# Appendix A. Vibrational and rotational masses in nonadiabatic perturbation theory

## A.1 Hamiltonian and premises

The molecule H₂ consists of two nuclei of mass $M$ and two electrons of mass $m$. We use units with $\hbar=e^2/4\pi\varepsilon_0=1$ and keep $m$ explicit, so that the Bohr radius is $a_0=1/m$ and the hartree is $E_h=m$. The nuclear reduced mass and the mass ratio are

$$\mu_n=\frac M2,\qquad \eta=\frac mM .$$

With nuclear positions $\mathbf X_A,\mathbf X_B$ and electron positions $\mathbf x_1,\mathbf x_2$, the internal coordinates are

$$\mathbf R=\mathbf X_A-\mathbf X_B,\qquad \mathbf r_a=\mathbf x_a-\tfrac12(\mathbf X_A+\mathbf X_B),\qquad a=1,2,$$

and $\mathbf n=\mathbf R/R$ is the direction of the axis. The vectors $\mathbf r_a$ are referred to space-fixed axes, and every derivative with respect to $\mathbf R$ is taken at fixed $\mathbf r_a$. A state of zero total momentum is a function of the internal coordinates. On such a function the chain rule gives $\nabla_{\mathbf x_a}=\nabla_a$, the gradient with respect to $\mathbf r_a$, and

$$\nabla_{\mathbf X_A}=\nabla_R-\nabla_{\rm el},\qquad \nabla_{\mathbf X_B}=-\nabla_R-\nabla_{\rm el},\qquad \nabla_{\rm el}=\tfrac12(\nabla_1+\nabla_2).$$

The cross terms cancel in the sum of the squares of the two nuclear gradients. The Hamiltonian is therefore $H=H_{\rm el}+H_n$, with

$$H_{\rm el}=-\frac{\nabla_1^2+\nabla_2^2}{2m}+V_C,\qquad H_n=-\frac{\nabla_R^2+\nabla_{\rm el}^2}{2\mu_n}, \tag{A1}$$

where $V_C$ is the Coulomb energy of all four particles. The operator $H_{\rm el}$ contains $\mathbf R$ as a parameter, and $H_n$ is the kinetic energy of the nuclei.

The derivation rests on four premises.

1. The dynamics is that of the nonrelativistic Hamiltonian (A1). The electrons form a singlet, so all spatial functions are symmetric under their exchange. Both $H_{\rm el}$ and $H_n$ preserve this symmetry.
2. The reference state $\phi(\mathbf r_1,\mathbf r_2;\mathbf R)$ is the lowest solution of $H_{\rm el}\phi=E_{\rm el}(R)\phi$. It is nondegenerate, positive, normalised and twice differentiable in $\mathbf R$ as a square-integrable function. A gap separates it from the other singlet states at every $R$.
3. The operators $H_n$ and $E-E_{\rm el}(R)$, with $E$ the total energy, count as quantities of first order. The equation for the nuclear motion is truncated after the second order. Its bound solutions are regular at $R=0$ and decay at infinity, so that partial integrations leave no surface terms.
4. For $R\to\infty$ the state $\phi$ becomes the singlet of two ground-state hydrogen atoms. Their overlap and their interaction drop out of the electronic matrix elements, which approach constants with vanishing slopes.

Angular brackets $\langle\,\cdot\,|\,\cdot\,\rangle$ denote integration over the electron coordinates at fixed $\mathbf R$. We write $\partial_i=\partial/\partial R_i$ and $\phi_i=\partial_i\phi$, and sum over repeated Cartesian indices. Since $\phi$ is real, differentiation of $\langle\phi|\phi\rangle=1$ gives

$$\langle\phi|\phi_i\rangle=0. \tag{A2}$$

## A.2 Elimination of the excited electronic states

Split the molecular wave function into its component along $\phi$ and a remainder,

$$\Psi=\phi\,\chi(\mathbf R)+\delta\Psi,\qquad \langle\phi|\delta\Psi\rangle=0 .$$

The projector $Q=1-|\phi\rangle\langle\phi|$ commutes with $H_{\rm el}$. Projecting $(H-E)\Psi=0$ on $\phi$ and with $Q$ gives two coupled equations,

$$(E_{\rm el}-E)\chi+\langle\phi|H_n(\phi\chi)\rangle+\langle\phi|H_n\,\delta\Psi\rangle=0, \tag{A3}$$

$$(E-H_{\rm el}-QH_nQ)\,\delta\Psi=QH_n(\phi\chi). \tag{A4}$$

In (A3) the term $(E-E_{\rm el})\chi$ is balanced by matrix elements of $H_n$, which is the reason for counting the two alike in premise 3.

The gap of premise 2 ensures the existence of the reduced resolvent

$$G=\frac1{(E_{\rm el}-H_{\rm el})'}=\sum_{k\ne0}\frac{|k\rangle\langle k|}{E_{\rm el}-E_k}. \tag{A5}$$

Here $|k\rangle$ and $E_k$ are the eigenstates and eigenvalues of $H_{\rm el}$, the sum includes the continuum, and the prime marks the omission of the reference state $k=0$. The operator $G$ is real, self-adjoint and negative semidefinite. It acts on the electrons at fixed $\mathbf R$, and it satisfies $G\phi=0$ and $GQ=QG=G$.

The operator on the left of (A4) equals $(E_{\rm el}-H_{\rm el})-\Delta$ on the range of $Q$, where $\Delta=Q(H_n+E_{\rm el}-E)Q$ is of first order. Iteration gives

$$\delta\Psi=(G+G\Delta G+\dots)\,H_n(\phi\chi).$$

When this is inserted in (A3), the term with $G$ is of second order and the term with $G\Delta G$ is of third order. Premise 3 thus leaves

$$(E_{\rm el}-E)\chi+\langle\phi|H_n(\phi\chi)\rangle+\langle\phi|H_nGH_n(\phi\chi)\rangle=0. \tag{A6}$$

Multiply (A6) by $\chi^*$ and integrate over $\mathbf R$. Because $H_n$ is self-adjoint on the space of all internal coordinates, the left factor $H_n$ in the last term can be moved onto $\phi\chi$. Equation (A6) is then the condition that the real functional

$$\mathcal E[\chi]=\int d^3R\,\Big\{E_{\rm el}|\chi|^2+\chi^*\langle\phi|H_n(\phi\chi)\rangle+\big\langle H_n(\phi\chi)\big|G\big|H_n(\phi\chi)\big\rangle\Big\} \tag{A7}$$

be stationary at fixed $\int|\chi|^2d^3R$, with $E$ as the Lagrange multiplier.

## A.3 The effective energy functional

Let $\xi=H_n\phi$ be the function obtained by applying $H_n$ to $\phi$ alone. The product rule gives

$$H_n(\phi\chi)=\xi\,\chi-\frac1{\mu_n}\phi_i\,\partial_i\chi-\frac{\phi}{2\mu_n}\nabla_R^2\chi. \tag{A8}$$

In the projection on $\phi$ the middle term vanishes by (A2), so that

$$\langle\phi|H_n(\phi\chi)\rangle=-\frac{\nabla_R^2\chi}{2\mu_n}+E_a\chi,\qquad E_a(R)=\langle\phi|\xi\rangle .$$

The first order therefore supplies the kinetic energy with the nuclear reduced mass and the adiabatic correction $E_a$ to the potential.

In the second-order term of (A7) it is the last term of (A8) that drops out, because $G\phi=0$. The factors $\chi$ and $\partial_i\chi$ do not depend on the electron coordinates and can be taken out of the brackets. All electronic functions are real, so the two mixed terms have the same coefficient and combine through $\chi^*\partial_i\chi+\chi\,\partial_i\chi^*=\partial_i|\chi|^2$. The result is

$$\big\langle H_n(\phi\chi)\big|G\big|H_n(\phi\chi)\big\rangle=U|\chi|^2+S_i\,\partial_i|\chi|^2+W_{ij}\,\partial_i\chi^*\,\partial_j\chi, \tag{A9}$$

with

$$U=\langle\xi|G|\xi\rangle,\qquad S_i=-\frac1{\mu_n}\langle\xi|G|\phi_i\rangle,\qquad W_{ij}=\frac1{\mu_n^2}\langle\phi_i|G|\phi_j\rangle. \tag{A10}$$

The tensor $W_{ij}$ is real and symmetric. A partial integration of the first-order kinetic term and of the term with $S_i$ brings the functional to the form

$$\mathcal E[\chi]=\int d^3R\,\Big\{\Big(\frac{\delta_{ij}}{2\mu_n}+W_{ij}\Big)\partial_i\chi^*\partial_j\chi+\big(E_{\rm el}+E_a+U-\partial_iS_i\big)|\chi|^2\Big\}. \tag{A11}$$

Thus $U$ and $S_i$ correct the potential, whereas $W_{ij}$ multiplies two gradients of $\chi$ and corrects the inverse mass.

## A.4 The two masses and the radial equation

A simultaneous rotation of $\mathbf r_1$, $\mathbf r_2$ and $\mathbf R$ leaves $H_{\rm el}$ unchanged. It therefore maps $\phi$ into a positive, normalised ground state, which by premise 2 is $\phi$ itself. The same argument applies to inversion of the electrons and to their reflection in a plane containing the axis, so $\phi$ is a $\Sigma_g^+$ state.

It follows that $E_a$ and $U$ depend on the length $R$ and not on $\mathbf n$, and that $S_i$ and $W_{ij}$ are invariant under rotations about $\mathbf n$. A vector with this invariance lies along $\mathbf n$. A symmetric tensor with it has one eigenvalue along $\mathbf n$ and a double eigenvalue across it. Hence

$$S_i=S(R)\,n_i,\qquad W_{ij}=W_\parallel(R)\,n_in_j+W_\perp(R)\,(\delta_{ij}-n_in_j).$$

Contraction with $n_in_j$ picks out $W_\parallel$. Contraction with $\delta_{ij}-n_in_j$, a projector of trace 2, picks out $2W_\perp$. The eigenvalues of the inverse-mass tensor in (A11) define the vibrational mass $\mu_\parallel$ and the rotational mass $\mu_\perp$:

$$\boxed{\frac1{2\mu_\parallel(R)}=\frac1{2\mu_n}+\frac1{\mu_n^2}\Big\langle\mathbf n\cdot\nabla_R\phi\Big|\frac1{(E_{\rm el}-H_{\rm el})'}\Big|\mathbf n\cdot\nabla_R\phi\Big\rangle} \tag{A12}$$

$$\boxed{\frac1{2\mu_\perp(R)}=\frac1{2\mu_n}+\frac{\delta_{ij}-n_in_j}{2\mu_n^2}\Big\langle\partial_i\phi\Big|\frac1{(E_{\rm el}-H_{\rm el})'}\Big|\partial_j\phi\Big\rangle} \tag{A13}$$

To see how each enters the nuclear motion, put $\chi=F(R)\,Y_{JM_J}(\mathbf n)$ with real $F$ and a normalised spherical harmonic. From here on a prime on a function means $d/dR$. The component of $\nabla_R\chi$ along $\mathbf n$ is $F'Y_{JM_J}$. The squared transverse component integrates over the angles to $J(J+1)F^2/R^2$. With $\partial_iS_i=S'+2S/R$, the functional becomes

$$\mathcal E=\int_0^\infty R^2dR\,\Big\{\frac{F'^2}{2\mu_\parallel}+\Big[\frac{J(J+1)}{2\mu_\perp R^2}+E_{\rm el}+E_a+U-S'-\frac{2S}R\Big]F^2\Big\}.$$

Variation of $F$ turns the first term into $-R^{-2}(R^2AF')'$, where $A=1/(2\mu_\parallel)$. Now substitute $F=u/R$. Then $R^2F'=Ru'-u$, and

$$-\frac1{R^2}\big[A\,(Ru'-u)\big]'=\frac1R\Big[-(Au')'+\frac{A'}R\,u\Big].$$

Since $A'=W_\parallel'$, the radial equation is

$$\Big[-\frac d{dR}\frac1{2\mu_\parallel(R)}\frac d{dR}+\frac{J(J+1)}{2\mu_\perp(R)R^2}+\mathcal V(R)\Big]u=E\,u, \tag{A14}$$

with the potential

$$\mathcal V=E_{\rm el}+E_a+U-S'-\frac{2S}R+\frac{W_\parallel'}R. \tag{A15}$$

The position of $1/\mu_\parallel$ between the two derivatives follows from the functional and makes the operator symmetric. Neither the masses nor the potential depend on $E$ or $J$, so within premises 1–3 the same three functions describe all rovibrational levels of the electronic state.

## A.5 Sign and meaning of the corrections

Define the mass increments $\delta\mu_\parallel=-2\mu_n^2W_\parallel$ and $\delta\mu_\perp=-2\mu_n^2W_\perp$. By (A10) they are electronic quantities, independent of $M$. For either direction,

$$\frac1{2\mu}=\frac1{2\mu_n}\Big(1-\frac{\delta\mu}{\mu_n}\Big),\qquad \mu=\mu_n+\delta\mu+O\Big(\frac{\delta\mu^2}{\mu_n}\Big). \tag{A16}$$

We require $\delta\mu<\mu_n$, so that both masses are positive. Inserting (A5) gives

$$\delta\mu_\parallel=2\sum_{k\neq0}\frac{|\langle k|\partial\phi/\partial R\rangle|^2}{E_k-E_{\rm el}}. \tag{A17}$$

Differentiation with respect to $R$ at fixed $\mathbf n$ preserves the electronic symmetry, so the states that contribute are of type $\Sigma_g^+$.

A transverse displacement of $\mathbf R$ is a rotation of the axis. With the electronic angular momentum $\mathbf L=-i\sum_a\mathbf r_a\times\nabla_a$, the rotational invariance of $\phi$ reads $(\mathbf L-i\,\mathbf R\times\nabla_R)\phi=0$. For $\mathbf n$ along $z$, the $y$ component of this relation is $L_y\phi-iR\,\phi_x=0$, that is, $\phi_x=-iL_y\phi/R$. Since $W_\perp=W_{xx}$ in this frame,

$$\delta\mu_\perp=\frac2{R^2}\sum_{k\neq0}\frac{|\langle k|L_y|\phi\rangle|^2}{E_k-E_{\rm el}}. \tag{A18}$$

The operator $L_y$ changes the axial angular momentum by one unit and commutes with inversion, so the states that contribute are of type $\Pi_g$. All denominators in (A17) and (A18) are positive. Hence neither mass is smaller than $\mu_n$.

The increments can also be written without a sum over states. For a unit vector $\mathbf e$ along or across the axis, let $\phi_e=\mathbf e\cdot\nabla_R\phi$. Because $\phi$ is positive, the relation $G\phi_e=-mf\phi$ defines a function $f$ of the electron coordinates. Let $\nabla_r$ be the gradient in all six of them. The eigenvalue equation for $\phi$ gives

$$(E_{\rm el}-H_{\rm el})(f\phi)=\frac{\phi\,\nabla_r^2f+2\nabla_r\phi\cdot\nabla_rf}{2m}=\frac{\nabla_r\cdot(\phi^2\nabla_rf)}{2m\phi}.$$

By (A2), $(E_{\rm el}-H_{\rm el})G\phi_e=\phi_e$. Combining the two relations and multiplying by $2\phi$ yields

$$\mathbf e\cdot\nabla_R(\phi^2)+\nabla_r\cdot(\phi^2\nabla_rf)=0. \tag{A19}$$

This is a continuity equation: $\nabla_rf$ is the irrotational velocity field that carries the electron distribution $\phi^2$ along when $\mathbf R$ changes with unit velocity $\mathbf e$. With (A19) and one partial integration,

$$\delta\mu=-2\langle\phi_e|G|\phi_e\rangle=2m\int f\phi\,\phi_e\,d^6r=m\int\phi^2\,|\nabla_rf|^2\,d^6r. \tag{A20}$$

For a relative nuclear speed $w$ in the direction $\mathbf e$, the quantity $\tfrac12\delta\mu\,w^2$ is therefore the kinetic energy of the electron flow that accompanies the nuclei.

## A.6 The limit of separated atoms

Let $\psi$ be the normalised ground state of the atomic Hamiltonian $h=T-1/\rho$, where $T=-\nabla_\rho^2/2m$, with energy $\epsilon=-E_h/2$. By premise 4, $\phi$ tends to the symmetrised form of

$$\Phi=\psi(\boldsymbol\rho_1)\,\psi(\boldsymbol\rho_2),\qquad \boldsymbol\rho_1=\mathbf r_1-\tfrac12\mathbf R,\qquad \boldsymbol\rho_2=\mathbf r_2+\tfrac12\mathbf R .$$

The direct and the exchanged product do not overlap in the limit, and they contribute equally. Each matrix element can thus be evaluated with $\Phi$, with $H_{\rm el}$ replaced by $h_1+h_2$. The dependence of $\Phi$ on $\mathbf R$ enters through the positions of the two centres, so

$$\nabla_R\Phi=-\tfrac12(\nabla_1-\nabla_2)\Phi. \tag{A21}$$

**Masses.** The commutator $[h,\rho_j]=-m^{-1}\partial/\partial\rho_j$, applied to $\psi$, gives

$$(\epsilon-h)\,m\rho_j\psi=\frac{\partial\psi}{\partial\rho_j}.$$

The function $\rho_j\psi$ is odd and hence orthogonal to $\psi$. The reduced resolvent therefore acts on (A21) as

$$G\,\partial_j\Phi=-\frac m2(\rho_{1j}-\rho_{2j})\Phi. \tag{A22}$$

In the scalar product of (A21) with (A22), the terms that involve both electrons factorise into integrals of odd functions and vanish. Each of the two remaining terms contains

$$\int\frac{\partial\psi}{\partial\rho_i}\,\rho_j\psi\,d^3\rho=\frac12\int\rho_j\frac{\partial\psi^2}{\partial\rho_i}\,d^3\rho=-\frac12\delta_{ij}.$$

Hence $\langle\partial_i\Phi|G|\partial_j\Phi\rangle=\tfrac m4\left(-\tfrac12-\tfrac12\right)\delta_{ij}=-\tfrac m4\delta_{ij}$, which is isotropic:

$$\boxed{W_\parallel(\infty)=W_\perp(\infty)=-\frac m{4\mu_n^2},\qquad \delta\mu_\parallel(\infty)=\delta\mu_\perp(\infty)=\frac m2} \tag{A23}$$

In the language of (A20), equation (A22) says that $f=\tfrac12\mathbf e\cdot(\boldsymbol\rho_1-\boldsymbol\rho_2)$. Each electron moves rigidly with its nucleus, at velocity $\pm\mathbf e/2$, and contributes $m/4$.

The reduced mass of two hydrogen atoms is $\mu_a=(M+m)/2=\mu_n(1+\eta)$. From (A16) and (A23),

$$\mu_\parallel(\infty)=\mu_\perp(\infty)=\frac{\mu_n}{1-\eta}=\frac{\mu_a}{1-\eta^2}. \tag{A24}$$

Both masses thus tend to the reduced mass of the atoms, up to a relative difference of order $\eta^2$.

**Threshold.** By (A21), the operator $\nabla_R^2+\nabla_{\rm el}^2$ acts on $\Phi$ as

$$\tfrac14(\nabla_1-\nabla_2)^2+\tfrac14(\nabla_1+\nabla_2)^2=\tfrac12(\nabla_1^2+\nabla_2^2),$$

so that $\xi=\eta\,(T_1+T_2)\Phi$. This function is even under $\boldsymbol\rho_a\to-\boldsymbol\rho_a$, while (A22) is odd, and therefore $S(\infty)=0$.

The quantities $E_a$ and $U$ become the first- and second-order energies of the perturbation $\eta T$, summed over the two atoms. The operator $h+\eta T$ is a hydrogen Hamiltonian with mass $m/(1+\eta)$, whose lowest eigenvalue is $-E_h/[2(1+\eta)]$. Expanding it in $\eta$ gives $E_a(\infty)=\eta E_h$ and $U(\infty)=-\eta^2E_h$. The derivative terms in (A15) vanish by premise 4, and

$$\mathcal V(\infty)=-E_h\,(1-\eta+\eta^2). \tag{A25}$$

Through order $\eta^2$ this is $-E_h/(1+\eta)$, the energy of two hydrogen atoms with nuclei of finite mass.

## A.7 Consequences for levels near dissociation

Let $E_b=\mathcal V(\infty)-E$ be the binding energy of a level. At large $R$, equation (A14) reduces to $u''=2\mu_\parallel(\infty)E_bu$. By (A24), the decay constant of the bound solution is $\sqrt{2\mu_aE_b}$, up to a relative difference of order $\eta^2$. The tail of the wave function is thus governed by the atomic mass.

To isolate the effect of the masses on the energy, hold $\mathcal V$ fixed and compare (A14) with the same equation for $\mu_\parallel=\mu_\perp=\mu_n$. The increments are nonnegative, so they cannot increase the energy functional for any $u$, and by the min–max principle they raise no level. Let $u$ now be a normalised solution for the constant mass $\mu_n$. First-order perturbation theory and one partial integration give the gain in binding energy,

$$\delta E_b=\frac1{2\mu_n^2}\int\Big[\delta\mu_\parallel(R)\,u'^2+\delta\mu_\perp(R)\,\frac{J(J+1)}{R^2}\,u^2\Big]dR. \tag{A26}$$

The vibrational increment is weighted with $u'^2$ and not with the probability density $u^2$. For $J=0$, the constant increment that reproduces (A26) is $\tfrac m2\,\omega$, where

$$\omega=\frac2m\,\frac{\int\delta\mu_\parallel\,u'^2\,dR}{\int u'^2\,dR}. \tag{A27}$$

The value $\omega=0$ corresponds to the nuclear reduced mass, and $\omega=1$ to the atomic one.

## A.8 Numerical illustration: the highest $J=0$ levels of a model of H₂

**Model.** We take $M$ to be the proton mass, so that $\mu_n/m$ = 918.08 and $\eta$ = 5.446 × 10⁻⁴. For the potential we assume the Morse form

$$\mathcal V(R)-\mathcal V(\infty)=D\,(t^2-2t),\qquad t=e^{-\beta(R-R_e)},$$

with the assumed parameters $D$ = 0.17 $E_h$, $\beta$ = 1.2 $a_0^{-1}$ and $R_e$ = 1.4 $a_0$. For the vibrational increment we assume the profile

$$\delta\mu_\parallel(R)=\frac m2\big(1-e^{-\beta R}\big)^2=\frac m2(1-bt)^2,\qquad b=e^{-\beta R_e}. \tag{A28}$$

It is nonnegative, as (A17) requires, and has the limit (A23). Here $b$ = 0.186, and at $R_e$ the increment is the fraction 0.662 of its limiting value. The rotational mass drops out for $J=0$. The unperturbed solutions and their integrals are taken on the whole real $R$ axis. All numbers below belong to this model.

With $\lambda=\sqrt{2\mu_nD}/\beta$, the bound states of the Morse potential are

$$E_b=\frac{\beta^2s^2}{2\mu_n},\qquad u\propto t^{s}e^{-\lambda t}L_v^{(2s)}(2\lambda t),\qquad s=\lambda-v-\tfrac12>0, \tag{A29}$$

where $v=0,1,\dots$ is the vibrational quantum number and $L_v^{(2s)}$ is a generalised Laguerre polynomial.

**Integrals.** Equations (A26) and (A28) call for $K_p=\int t^pu'^2dR$ with $p=0,1,2$. Write the Morse equation as $u''=-qu$, with $q=\beta^2[\lambda^2(2t-t^2)-s^2]$. Differentiating the density $\varrho=u^2$ twice and three times gives

$$u'^2=\tfrac12\varrho''+q\varrho,\qquad \varrho'''+4q\varrho'+2q'\varrho=0 .$$

Multiply both relations by $t^p$ and integrate by parts, using $t'=-\beta t$. In terms of the moments $t_p=\int t^pu^2dR$, the results are

$$K_p=\beta^2\Big[\big(\tfrac12p^2-s^2\big)t_p+2\lambda^2t_{p+1}-\lambda^2t_{p+2}\Big], \tag{A30}$$

$$4\lambda^2(p+1)\,t_{p+2}=4\lambda^2(2p+1)\,t_{p+1}+p\,(p^2-4s^2)\,t_p. \tag{A31}$$

Normalisation gives $t_0=1$, and (A31) with $p=0$ gives $t_2=t_1$. The Hellmann–Feynman theorem for the parameter $D$ gives $2t_1-t_2=\partial E_b/\partial D=s/\lambda$. The cases $p=1$ and $p=2$ of (A31) then supply the remaining moments:

$$t_1=t_2=\frac s\lambda,\qquad t_3=\frac s\lambda\,\frac{12\lambda^2-4s^2+1}{8\lambda^2},\qquad t_4=\frac s\lambda\,\frac{20\lambda^2-12s^2+7}{8\lambda^2}.$$

Substitution in (A30) yields

$$K_0=\beta^2s(\lambda-s),\qquad K_1=\frac{\beta^2s}{8\lambda}\big(4\lambda^2-4s^2+3\big),\qquad K_2=\frac{\beta^2s}{8\lambda}\big(4\lambda^2-4s^2+11\big).$$

The weight (A27) is $\omega=(K_0-2bK_1+b^2K_2)/K_0$, that is,

$$\omega=1-\frac{2b\,(4\lambda^2-4s^2+3)-b^2\,(4\lambda^2-4s^2+11)}{8\lambda(\lambda-s)}, \tag{A32}$$

and the shift (A26) becomes

$$\delta E_b=\frac m{4\mu_n^2}\,\omega K_0,\qquad \frac{\delta E_b}{E_b}=\eta\,\omega\,\frac{\lambda-s}s. \tag{A33}$$

The average of the same profile over the probability density is

$$\bar\omega=\int(1-bt)^2u^2\,dR=1-(2b-b^2)\,\frac s\lambda. \tag{A34}$$

Replacing $\mu_n$ by $\mu_a$ in (A29) changes $s$ by $\eta\lambda/2$ to first order. The linearisation (A33) therefore presupposes $\eta\lambda\ll s$.

**Results.** The parameters give $\lambda$ = 14.723, so the highest level is $v=14$, for which $\eta\lambda/s$ = 0.036. The table lists the four highest levels, with energies expressed as wavenumbers.

| $v$ | $s$ | $E_b$ (cm⁻¹) | $\delta E_b$ for $\omega=1$ (cm⁻¹) | $\delta E_b$ for profile (A28) (cm⁻¹) | $\omega$ | $\bar\omega$ |
|---|---|---|---|---|---|---|
| 11 | 3.223 | 1788.0 | 3.475 | 2.757 | 0.793 | 0.926 |
| 12 | 2.223 | 850.6 | 2.605 | 2.097 | 0.805 | 0.949 |
| 13 | 1.223 | 257.5 | 1.548 | 1.264 | 0.816 | 0.972 |
| 14 | 0.223 | 8.56 | 0.303 | 0.251 | 0.828 | 0.995 |

For $v=14$, using $\mu_a$ in (A29) without linearisation gives a gain of 0.306 cm⁻¹, against the first-order value of 0.303 cm⁻¹ in the column $\omega=1$.

Along these four levels the absolute shift decreases towards threshold, while the relative shift grows from 0.15 % for $v=11$ to 2.9 % for $v=14$.

The two averages have different limits at threshold. For $s\to0$, equation (A34) gives $\bar\omega\to1$, because the probability moves into the tail, where the mass is atomic. Equation (A32) gives instead

$$\omega\to1-b\Big(1+\frac3{4\lambda^2}\Big)+b^2\Big(\frac12+\frac{11}{8\lambda^2}\Big),$$

which equals 0.831 here. The weight $u'^2$ stays in the well, where the increment (A28) is below $m/2$. Thus for the highest level of the model, although $\bar\omega$ = 0.995, the $R$-dependent vibrational mass adds 0.251 cm⁻¹ to the binding energy, which is 83 % of the first-order gain obtained with the constant atomic reduced mass.

How far do the two averages separate between the bottom of the well and threshold? The figure shows $\omega$ from (A32) and $\bar\omega$ from (A34) with $v$ treated as continuous, for $J=0$, $\lambda$ = 14.723 and $b$ = 0.186. Both start near 0.662, the fraction of the limiting increment at $R_e$, but $\omega$ rises only about half as fast and reaches 0.828 at $v=14$, where $\bar\omega$ has almost attained the atomic value 1.

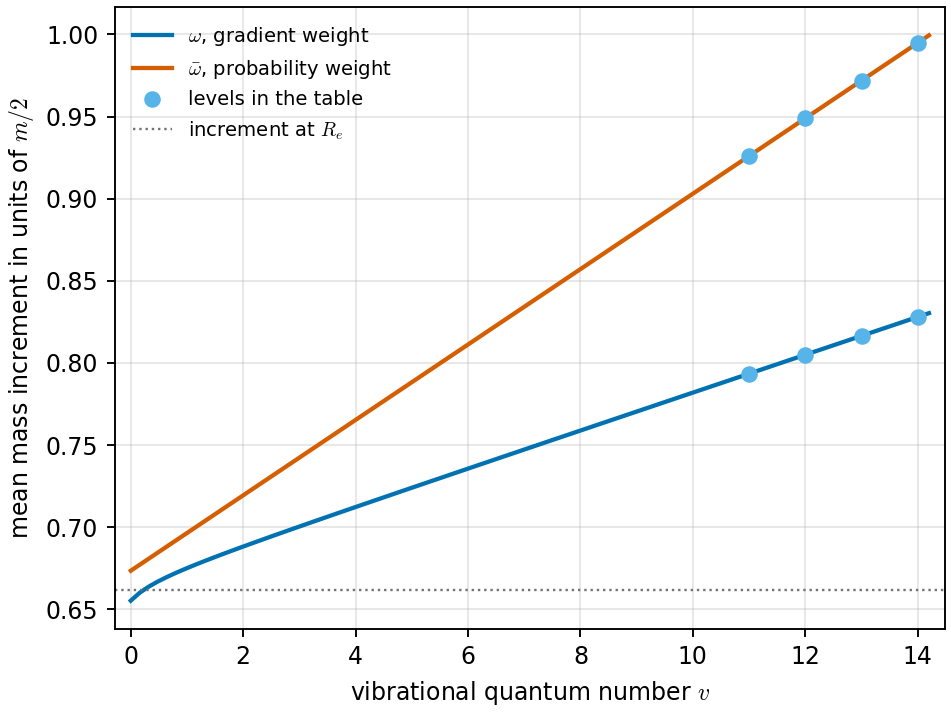

